# Density-driven and functional-driven error

## Definitions and premises

For $N$ electrons in a fixed external potential $v$, the Kohn–Sham energy of a trial density $\rho$ is

$$E[\rho]=T_s[\rho]+\langle v,\rho\rangle+E_H[\rho]+E_{xc}[\rho].\tag{1}$$

Here $\langle a,b\rangle=\int a(\mathbf r)\,b(\mathbf r)\,d^3r$, or the corresponding sum over sites on a lattice. $T_s$ is the non-interacting kinetic energy and $E_H$ the Hartree energy. The exchange–correlation energy $E_{xc}$ is defined so that $T_s+E_H+E_{xc}$ is the lowest kinetic plus interaction energy of any $N$-electron state with density $\rho$. By the Hohenberg–Kohn variational principle, the minimum of $E$ is the ground-state energy and is reached at the ground-state density $n$. The word *exact* labels $E$, $E_{xc}$, $n$ and the quantities derived from them.

An approximation replaces $E_{xc}$ in (1) by $\tilde E_{xc}$. The resulting functional is $\tilde E$, and its minimiser is the self-consistent density $\tilde n$. Errors are counted as approximate minus exact, so the error of the self-consistent energy is

$$\Delta E=\tilde E[\tilde n]-E[n].$$

Density changes conserve $N$, and a constant potential gives zero when paired with such a change. Potentials that differ by a constant are therefore identified, and functional derivatives are understood up to a constant. Kernels and their inverses act between number-conserving density changes and potentials in this sense.

The error of the exchange–correlation potential is evaluated at the exact density:

$$\delta v=\left.\frac{\delta\tilde E_{xc}}{\delta\rho}\right|_{n}-\left.\frac{\delta E_{xc}}{\delta\rho}\right|_{n}.\tag{2}$$

The Hessian of the approximate energy and the approximate Hartree–exchange–correlation kernel are

$$K=\frac{\delta^2\tilde E}{\delta\rho\,\delta\rho},\qquad \tilde f=\frac{\delta^2(E_H+\tilde E_{xc})}{\delta\rho\,\delta\rho}.$$

The premises are the following.

- **P1.** $E$ and $\tilde E$ are defined on the same set of $N$-electron densities and attain their minima there, at $n$ and $\tilde n$.
- **P2.** Both minima are stationary points. $E_{xc}$ is differentiable at $n$, and $T_s$ and $\tilde E_{xc}$ are twice continuously differentiable at the densities considered.
- **P3.** Each density considered is the ground-state density of a closed-shell non-interacting system with real orbitals, a positive gap and an invertible static response $\chi_s$.
- **P4.** The equation
$$\left.\frac{\delta\tilde E}{\delta\rho}\right|_{n_\lambda}=(1-\lambda)\,\delta v,\qquad 0\le\lambda\le1,\tag{3}$$
has a continuously differentiable family of solutions $n_\lambda$ that joins $n_0=n$ to $n_1=\tilde n$. Along it, $K$ is positive definite and invertible.

A subscript $\lambda$ on a kernel means that it is evaluated at $n_\lambda$. Occupied Kohn–Sham orbitals carry the index $i$ and empty ones the index $a$. Their products are $p_{ia}=\varphi_i\varphi_a$ and their energy differences are $\omega_{ia}=\varepsilon_a-\varepsilon_i$. The smallest $\omega_{ia}$ is the Kohn–Sham gap $\varepsilon_g$. Sums over $a$ include any continuum.

## Statement

**1. Splitting.** Under P1,

$$\Delta E=\Delta E_F+\Delta E_D,\tag{4}$$

where the *functional-driven error* and the *density-driven error* are

$$\Delta E_F=\tilde E_{xc}[n]-E_{xc}[n],\qquad \Delta E_D=\tilde E[\tilde n]-\tilde E[n]\le0.\tag{5}$$

**2. Response formula.** Under P1–P4, the static density response of the approximate theory is

$$\tilde\chi=-K^{-1}=\left(\chi_s^{-1}-\tilde f\right)^{-1}.\tag{6}$$

It is negative definite, and

$$\Delta E_D=\int_0^1(1-\lambda)\,\langle\delta v,\tilde\chi_\lambda\,\delta v\rangle\,d\lambda.\tag{7}$$

**3. Leading order.** Choose norms for which $|\langle w,m\rangle|\le\|w\|\,\|m\|$ for a potential $w$ and a density change $m$, with the induced norm for kernels. Suppose in addition that $\|\tilde\chi_\lambda\|\le M$ and $\|\tilde\chi_\lambda-\tilde\chi_{\lambda'}\|\le L\,\|n_\lambda-n_{\lambda'}\|$ along the path. Then

$$\Delta E_D^{(2)}=\tfrac12\langle\delta v,\tilde\chi_0\,\delta v\rangle,\qquad \left|\Delta E_D-\Delta E_D^{(2)}\right|\le\tfrac16\,LM\,\|\delta v\|^3.\tag{8}$$

**4. Dependence on the gap.** Evaluate all kernels and orbitals at $n$. Vary one discrete $\omega_{ia}$ while the orbital products, $\tilde f$ and $\delta v$ are held fixed and $K$ remains positive definite. Then

$$\frac{\partial\,\Delta E_D^{(2)}}{\partial\omega_{ia}}=\frac{2\,\langle p_{ia},\delta v_s\rangle^2}{\omega_{ia}^2}\ge0,\qquad \delta v_s=\delta v+\tilde f\,\tilde\chi_0\,\delta v.\tag{9}$$

Since $\Delta E_D^{(2)}\le0$, its magnitude grows as the gap closes under these conditions, provided that the screened potential error $\delta v_s$ couples to the lowest transition. If $\tilde f$ is positive definite and invertible, the magnitude obeys two bounds:

$$\left|\Delta E_D^{(2)}\right|\le\frac{2}{\varepsilon_g}\sum_{ia}\langle p_{ia},\delta v\rangle^2,\qquad \left|\Delta E_D^{(2)}\right|\le\tfrac12\langle\delta v,\tilde f^{-1}\delta v\rangle.\tag{10}$$

The second bound does not contain the gap, so in this case the growth saturates.

## Proof

### The splitting and its sign

Add and subtract the approximate energy of the exact density:

$$\Delta E=\big(\tilde E[n]-E[n]\big)+\big(\tilde E[\tilde n]-\tilde E[n]\big).$$

The first bracket compares two functionals at one density. The terms $T_s[n]$, $\langle v,n\rangle$ and $E_H[n]$ occur in both and cancel, which leaves $\tilde E_{xc}[n]-E_{xc}[n]$.

The second bracket compares two densities in one functional. By P1, $n$ is an admissible trial density for $\tilde E$, and $\tilde n$ minimises $\tilde E$. Hence $\tilde E[\tilde n]\le\tilde E[n]$, with equality if and only if $n$ also minimises $\tilde E$. This proves (4) and (5).

Adding a constant to $\tilde E_{xc}$ shifts $\Delta E_F$ by that constant and leaves $\tilde n$ and $\Delta E_D$ unchanged. The functional-driven error can therefore have either sign. Evaluating $\tilde E$ at $n$ instead of $\tilde n$ removes $\Delta E_D$ from the total error. If $\Delta E_F\le0$ and $\Delta E_D<0$, this reduces the magnitude of the error. If $\Delta E_F>0$, the two parts have opposite signs and removing one can increase it.

### The slope of the approximate functional at the exact density

By P2, the exact functional is stationary at $n$:

$$\left.\frac{\delta E}{\delta\rho}\right|_n=0.$$

The chemical potential does not appear because constants have been identified with zero. Since $\tilde E=E+(\tilde E_{xc}-E_{xc})$, differentiation at $n$ and the definition (2) give

$$\left.\frac{\delta\tilde E}{\delta\rho}\right|_n=\delta v.\tag{11}$$

Thus $n$ solves (3) at $\lambda=0$. The density $\tilde n$ solves it at $\lambda=1$, because $\tilde E$ is stationary there. These are the end points required in P4.

The external potential enters $\tilde E$ through the linear term $\langle v,\rho\rangle$. Equation (3) is therefore the stationarity condition of the approximate theory in the external potential $v-(1-\lambda)\,\delta v$. The exact density is a self-consistent solution of the approximate theory in the potential $v-\delta v$, and restoring the potential to $v$ carries it into $\tilde n$.

### The Hessian and the response function

Let $v_s$ be the Kohn–Sham potential of a density $\rho=2\sum_i\varphi_i^2$, and add a weak potential $w$ to it. First-order perturbation theory changes an occupied orbital by

$$\delta\varphi_i=\sum_{k\ne i}\varphi_k\,\frac{\langle\varphi_k\varphi_i,w\rangle}{\varepsilon_i-\varepsilon_k}.$$

Within a degenerate occupied level the orbitals are chosen to diagonalise $w$, and terms inside that level are omitted. The density changes by $m=4\sum_i\varphi_i\,\delta\varphi_i$. Terms in which $k$ is occupied cancel in pairs, because exchanging $i$ and $k$ keeps the numerator and reverses the denominator. The remaining terms give $m=\chi_s w$ with

$$\chi_s(\mathbf r,\mathbf r')=-4\sum_{ia}\frac{p_{ia}(\mathbf r)\,p_{ia}(\mathbf r')}{\omega_{ia}}.\tag{12}$$

Every $\omega_{ia}$ is positive by P3, so $\langle w,\chi_s w\rangle\le0$. As $\chi_s$ is symmetric and invertible, it is negative definite.

The non-interacting system minimises $T_s[\rho]+\langle v_s,\rho\rangle$, so $\delta T_s/\delta\rho=-v_s$. A density change $m$ requires the change $\chi_s^{-1}m$ of $v_s$. The Hessian of $T_s$ is consequently $-\chi_s^{-1}$. The term $\langle v,\rho\rangle$ has no second derivative, and therefore

$$K=-\chi_s^{-1}+\tilde f.\tag{13}$$

Now change the external potential of the approximate theory by a weak $u$. Stationarity is preserved if the density change satisfies $Km+u=0$, that is, $m=-K^{-1}u$. The response function is thus $\tilde\chi=-K^{-1}$, which with (13) is (6). It is negative definite because $K$ is positive definite. Multiplying $\tilde\chi^{-1}=\chi_s^{-1}-\tilde f$ by $\chi_s$ on the left and by $\tilde\chi$ on the right gives the Dyson form

$$\tilde\chi=\chi_s+\chi_s\,\tilde f\,\tilde\chi.\tag{14}$$

The two theories share the functional $T_s$. At $\lambda=0$, the response (12) is therefore built from the exact Kohn–Sham orbitals and energies, and the approximation enters $\tilde\chi_0$ through $\tilde f$.

### Integration along the path

Differentiating (3) with respect to $\lambda$ gives $K_\lambda\,dn_\lambda/d\lambda=-\delta v$, or

$$\frac{dn_\lambda}{d\lambda}=\tilde\chi_\lambda\,\delta v.\tag{15}$$

The chain rule, followed by (3) and (15), gives the rate of change of the approximate energy:

$$\frac{d}{d\lambda}\tilde E[n_\lambda]=\left\langle\left.\frac{\delta\tilde E}{\delta\rho}\right|_{n_\lambda},\frac{dn_\lambda}{d\lambda}\right\rangle=(1-\lambda)\,\langle\delta v,\tilde\chi_\lambda\,\delta v\rangle.$$

The integral of the left side from $0$ to $1$ is $\tilde E[\tilde n]-\tilde E[n]$, which proves (7). Because $\tilde\chi_\lambda$ is negative definite, $\Delta E_D$ is strictly negative unless $\delta v$ is a constant.

### The leading term and its remainder

Write $\tilde\chi_\lambda=\tilde\chi_0+(\tilde\chi_\lambda-\tilde\chi_0)$ in (7). The first term gives $\Delta E_D^{(2)}$, since $\int_0^1(1-\lambda)\,d\lambda=\tfrac12$. For the second term, (15) implies $\|n_\lambda-n\|\le\lambda M\|\delta v\|$, and hence

$$\|\tilde\chi_\lambda-\tilde\chi_0\|\le\lambda\,LM\,\|\delta v\|.$$

The remainder is then bounded by

$$LM\,\|\delta v\|^3\int_0^1\lambda(1-\lambda)\,d\lambda=\tfrac16\,LM\,\|\delta v\|^3,$$

which proves (8). The same estimate applied to the integral of (15) gives the density error $\tilde n-n=\tilde\chi_0\,\delta v$, with a remainder of norm at most $\tfrac12LM\|\delta v\|^2$.

The expansion can also be made about the other end of the path. There $\|\tilde\chi_\lambda-\tilde\chi_1\|\le(1-\lambda)LM\|\delta v\|$, so $\tfrac12\langle\delta v,\tilde\chi_1\delta v\rangle$ differs from $\Delta E_D$ by at most $\tfrac13LM\|\delta v\|^3$. To second order in $\delta v$, the response of the self-consistent approximate calculation may replace $\tilde\chi_0$.

### Dependence on the gap

For an invertible operator $A$, $d(A^{-1})=-A^{-1}(dA)A^{-1}$. Applying this rule twice to (6), at fixed $\tilde f$, gives

$$d\tilde\chi_0=\tilde\chi_0\,\chi_s^{-1}\,(d\chi_s)\,\chi_s^{-1}\,\tilde\chi_0.$$

By (14), $\chi_s^{-1}\tilde\chi_0\,\delta v=\delta v+\tilde f\tilde\chi_0\,\delta v=\delta v_s$. All the kernels are symmetric, so

$$d\,\Delta E_D^{(2)}=\tfrac12\langle\delta v_s,(d\chi_s)\,\delta v_s\rangle.$$

From (12), $\partial\chi_s/\partial\omega_{ia}=4\,p_{ia}(\mathbf r)\,p_{ia}(\mathbf r')/\omega_{ia}^2$. Substitution proves (9).

For the bounds, complete the square. For any positive definite and invertible $A$,

$$\max_m\Big[-\langle\delta v,m\rangle-\tfrac12\langle m,Am\rangle\Big]=\tfrac12\langle\delta v,A^{-1}\delta v\rangle,\tag{16}$$

with the maximum at $m=-A^{-1}\delta v$. For $A=K$ the right side is $|\Delta E_D^{(2)}|$. If $\tilde f$ is positive definite, both terms of (13) are positive definite. Dropping either one raises the bracket in (16) for every nonzero $m$, and so cannot lower its maximum.

Keeping $A=\tilde f$ gives the second bound of (10). Keeping $A=-\chi_s^{-1}$ gives

$$\left|\Delta E_D^{(2)}\right|\le-\tfrac12\langle\delta v,\chi_s\,\delta v\rangle=2\sum_{ia}\frac{\langle p_{ia},\delta v\rangle^2}{\omega_{ia}},$$

and $\omega_{ia}\ge\varepsilon_g$ then gives the first bound. This completes the proof.

### A single transition

Suppose that (12) consists of one term, with orbital product $p$ and energy $\varepsilon_g$. The density changes are then $m=yp$ with a number $y$. A potential $w$ produces $y=-4\langle p,w\rangle/\varepsilon_g$, so that $-\langle m,\chi_s^{-1}m\rangle=-y\langle p,w\rangle=\varepsilon_g y^2/4$. For $A=K$, the bracket in (16) becomes

$$-y\,\langle p,\delta v\rangle-\tfrac12\left(\tfrac14\varepsilon_g+\langle p,\tilde fp\rangle\right)y^2.$$

Maximising over $y$ gives

$$\Delta E_D^{(2)}=-\frac{2\,\langle p,\delta v\rangle^2}{\varepsilon_g+4\langle p,\tilde fp\rangle}.\tag{17}$$

At a fixed nonzero numerator there are three cases. For $\langle p,\tilde fp\rangle=0$, the error grows as $1/\varepsilon_g$. For $\langle p,\tilde fp\rangle>0$, it tends to $-\langle p,\delta v\rangle^2/(2\langle p,\tilde fp\rangle)$ as the gap closes. For $\langle p,\tilde fp\rangle<0$, expression (17) diverges at the finite gap $4|\langle p,\tilde fp\rangle|$, where $K$ ceases to be positive definite and P4 ends.

## Numerical illustration: dissociating NaCl

### The model

Represent the molecule by two electrons in two orthonormal orbitals, one on Na and one on Cl, at a distance $R$. Each neutral atom holds one electron. The operator $\hat q=(\hat n_{\rm Cl}-\hat n_{\rm Na})/2$ counts the electrons transferred to Cl. Its eigenvalues $+1$, $0$ and $-1$ belong to Na⁺Cl⁻, the neutral atoms and Na⁻Cl⁺.

The Na level lies an energy $D$ above the Cl level, and double occupation of either orbital costs $U$. The net atomic charges interact as point charges. The kinetic operator $\hat T$ has the matrix element $-t$ between the orbitals. With the energy of the separated neutral atoms as zero,

$$\hat H=\hat T-D\,\hat q+U_R\,\hat q^2,\qquad U_R=U-\frac{e^2}{4\pi\varepsilon_0R},\qquad t=t_0\,e^{-R/\ell}.$$

The assumed parameters are $D$ = 5.5 eV, $U$ = 7 eV, $t_0$ = 5 eV and $\ell$ = 1.5 Å. All results below belong to this model. The distances used are such that $U_R>0$.

In the singlet states ordered as $+1,0,-1$, the Hamiltonian is

$$H=\begin{pmatrix}U_R-D&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U_R+D\end{pmatrix}.$$

Its lowest eigenvalue $E_0$ is negative and thus lies below the triplet, whose energy is zero. The first and third rows give the ionic amplitudes $a_\pm$ relative to the neutral one, and from them the exact charge transfer $q=\langle\hat q\rangle$:

$$a_\pm=\frac{\sqrt2\,t}{U_R\mp D-E_0},\qquad q=\frac{a_+^2-a_-^2}{1+a_+^2+a_-^2}.$$

For $t>0$ the ground state is nondegenerate, so $E_0$ is smooth in $D$, and $q=-dE_0/dD$ increases strictly with $D$ by second-order perturbation theory. The exact functional, obtained from $E_0(D)$ by a Legendre transformation, is therefore differentiable as P2 requires.

### The two functionals

A trial density is one number $x$, with occupations $1-x$ on Na and $1+x$ on Cl. The doubly occupied Kohn–Sham orbital has the components $\sqrt{(1-x)/2}$ and $\sqrt{(1+x)/2}$, which gives $T_s(x)=-2t\sqrt{1-x^2}$. The Kohn–Sham level difference that produces the exact density is $D_s=T_s'(q)$. It and the gap of the two-level system are

$$D_s=\frac{2tq}{\sqrt{1-q^2}},\qquad \varepsilon_g=\sqrt{D_s^2+4t^2}=\frac{2t}{\sqrt{1-q^2}}.$$

The non-interacting response is $\chi_s=-1/T_s''(q)=-(1-q^2)/\varepsilon_g$.

Define the approximation by replacing $\langle\hat q^2\rangle$ with $\langle\hat q\rangle^2$, so that $E_H+\tilde E_{xc}=U_Rx^2$. This reproduces the interaction energy of the three configurations of definite charge and interpolates between them with a parabola. Then

$$\tilde E(x)=-2t\sqrt{1-x^2}-Dx+U_Rx^2,\qquad K(x)=\frac{2t}{(1-x^2)^{3/2}}+2U_R.$$

The curvature $K$ is positive, and the slope $\tilde E'$ runs from $-\infty$ to $+\infty$ on $-1<x<1$. Equation (3) thus has one solution for each $\lambda$, and P4 holds. The self-consistent charge $\tilde q$ is the root of $\tilde E'(x)=0$. The two errors are $\Delta E_F=\tilde E(q)-E_0$ and $\Delta E_D=\tilde E(\tilde q)-\tilde E(q)$.

The potential conjugate to $x$ is the Cl value minus the Na value. By (11), the potential error in this sense is

$$g=\delta v_{\rm Cl}-\delta v_{\rm Na}=\tilde E'(q)=D_s-D+2U_Rq.$$

With $\tilde f=2U_R$, equations (6) and (8) become

$$\tilde\chi_0=-\frac{1}{\varepsilon_g/(1-q^2)+2U_R},\qquad \Delta E_D^{(2)}=\tfrac12\,g^2\,\tilde\chi_0.\tag{18}$$

This is (17) with $\langle p,\delta v\rangle=\tfrac12g\sqrt{1-q^2}$ and $\langle p,\tilde fp\rangle=\tfrac12U_R(1-q^2)$.

### Results

The ionic and neutral configurations cross where $U_R=D$, at $R_c=e^2/[4\pi\varepsilon_0(U-D)]$ = 9.60 Å. The fifth row of the table is this distance.

| $R$ (Å) | $q$ | $\tilde q$ | $\varepsilon_g$ (eV) | $g$ (eV) | $-\tilde\chi_0$ (1/eV) | $\Delta E_F$ (eV) | $\Delta E_D$ (eV) | $\Delta E_D^{(2)}$ (eV) |
|---|---|---|---|---|---|---|---|---|
| 2.5 | 0.917 | 0.871 | 4.73 | 1.11 | 0.0311 | −0.0979 | −0.0234 | −0.0193 |
| 4 | 0.952 | 0.707 | 2.27 | 3.13 | 0.0324 | −0.157 | −0.313 | −0.158 |
| 6 | 0.980 | 0.584 | 0.930 | 4.43 | 0.0301 | −0.0884 | −0.785 | −0.296 |
| 8 | 0.988 | 0.526 | 0.307 | 5.07 | 0.0439 | −0.0641 | −1.13 | −0.565 |
| 9.60 | 0.500 | 0.499 | 0.0192 | 0.00664 | 0.0907 | −1.38 | −2.00 × 10⁻⁶ | −2.00 × 10⁻⁶ |
| 12 | 0 | 0.474 | 0.00335 | −5.50 | 0.0862 | −0.00368 | −1.30 | −1.30 |
| 20 | 0 | 0.438 | 1.62 × 10⁻⁵ | −5.50 | 0.0796 | −1.62 × 10⁻⁵ | −1.20 | −1.20 |

At 2.5 Å the functional-driven error is the larger of the two in magnitude. In the other rows, apart from the crossing, the density-driven error is the larger.

The gap falls from each row to the next, but stretching also changes the quantities that (9) holds fixed. From 2.5 Å to 6 Å the gap falls by a factor of 5.1. The squared orbital product, proportional to $1-q^2$, falls as well, and $\tilde\chi_0$ changes by less than a tenth. The growth of $|\Delta E_D^{(2)}|$ between these two distances comes from $g$.

At the crossing, $|\tilde\chi_0|$ has its largest tabulated value. However, $q$ and $\tilde q$ are both close to $\tfrac12$, so $g$ nearly vanishes, and $|\Delta E_D|$ is less than a thousandth of $|\Delta E_F|$. A small gap is therefore not sufficient for a large density-driven error.

The density-driven part dominates the error of the stretched molecule except in a narrow window around $R_c$, where it collapses and the functional-driven part takes its place. The figure shows $\Delta E$, its two parts and the leading term $\Delta E_D^{(2)}$ against $R$, at fixed $D$ = 5.5 eV, $U$ = 7 eV, $t_0$ = 5 eV and $\ell$ = 1.5 Å. The leading term underestimates $|\Delta E_D|$ on the ionic side of the crossing and merges with the full result on the neutral side.

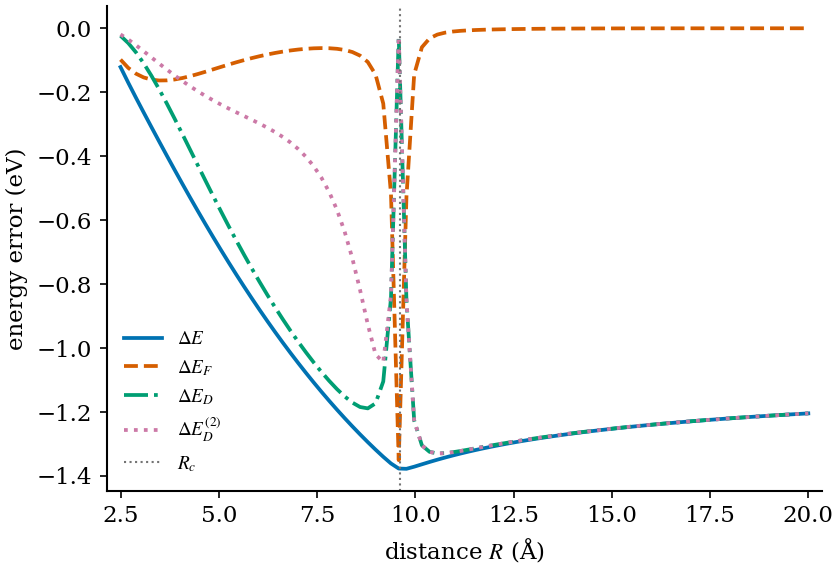

The difference between the last two columns follows from (7). The path runs monotonically from $q$ to $\tilde q$, and $K(x)$ increases with $x$ for $x>0$. In the first four rows $\tilde q<q$, so $|\tilde\chi_\lambda|=1/K$ rises along the path and $|\Delta E_D|>|\Delta E_D^{(2)}|$. In the last two rows $\tilde q>q$ and the inequality is reversed. At 12 Å the relative difference is 1.8 × 10⁻⁵.

As $R\to\infty$, $t\to0$ and $U_R\to U$. Since $U>D$, the ground state becomes the pair of neutral atoms, with $q\to0$ and $E_0\to0$. Then $\varepsilon_g\to0$, $g\to-D$ and $\Delta E_F\to0$. The non-interacting response diverges, while (18) gives the finite limit $\tilde\chi_0\to-1/(2U)$. The approximate energy tends to the parabola $-Dx+Ux^2$, so that

$$\tilde q\to\frac{D}{2U},\qquad \Delta E_D\to-\frac{D^2}{4U},\qquad \Delta E_D^{(2)}\to-\frac{D^2}{4U}.$$

The second bound of (10) is reached in this limit. The approximate functional leaves a spurious transfer of 0.393 electron between the separated atoms of the model, and its whole energy error, −1.08 eV, is density-driven.